# Weak-field slope of a hole level

In a quantum well 10 nm wide, a magnetic field $B$ along the growth axis turns the motion of a single hole into discrete Landau levels. The figure shows calculated levels for round parameters typical of GaAs/AlGaAs, with the valence bands taken as isotropic in the plane of the well.

Line A is a heavy-hole level with its coupling to the light-hole states switched off. Curve B is the same level with the coupling on. Line C is the heavy-hole level of opposite spin, which has no state to couple to. Energies $E$ are hole energies, measured from the zero-field heavy-hole edge $E_{H1}$ and divided by $\mu_B B$, where $\mu_B = 0.0579$ meV/T.

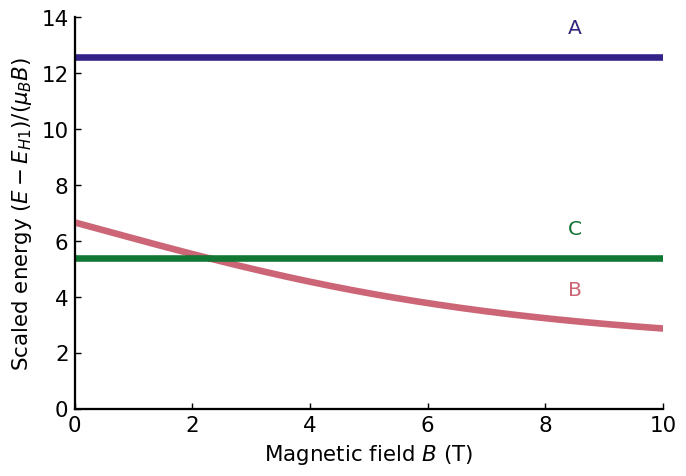

## Exercise

The coupling vanishes as $B\to0$, while the light-hole states stay a finite energy above $E_{H1}$.

1. Find the initial slope $dE/dB$ of the level without and with coupling.
2. At weak field, let the dominant coupling matrix element vary as $B^p$. Determine $p$.
3. Which of the two spin levels is lower, without and with coupling? Give their separation at 10 T with coupling.

## Solution

**1.** Call the plotted quantity $y$. Then $E-E_{H1}=y\,\mu_B B$, so the initial slope is $\mu_B$ times the height at the left edge.

- Without coupling (A): $12.6\times0.0579\approx0.73$ meV/T.
- With coupling (B): $6.7\times0.0579\approx0.39$ meV/T.

Many expect these slopes to agree, since the coupling dies out at zero field. Yet it removes nearly half the slope.

**2.** In second-order perturbation theory, the level is pushed down by (coupling)²/(energy gap). The gap stays finite, so the shift varies as $B^{2p}$. The vertical distance between A and B is this shift divided by $\mu_B B$, and so varies as $B^{2p-1}$. At the left edge that distance is neither zero nor infinite, which requires

$$2p-1=0,\qquad p=\tfrac12 .$$

The physics agrees. This coupling is proportional to the in-plane momentum, which is of order $\hbar/l$ with the magnetic length $l=\sqrt{\hbar/(eB)}$, and hence grows as $\sqrt B$. Squaring it gives a shift linear in $B$, the same power as the Landau and Zeeman energies. Weakening the field shrinks all three together, so the mixing never drops out of the slope.

**3.** Without coupling, compare A with C: C is lower at every field. With coupling, compare B with C: C is lower only to the left of their crossing, a little above 2 T. Beyond it the order of the spins is reversed. The crossing field itself depends sensitively on the material parameters.

At 10 T the curves stand at about 2.9 and 5.4, so the separation is

$$(5.4-2.9)\times0.0579\times10\approx1.4\ \text{meV},$$

with B the lower level.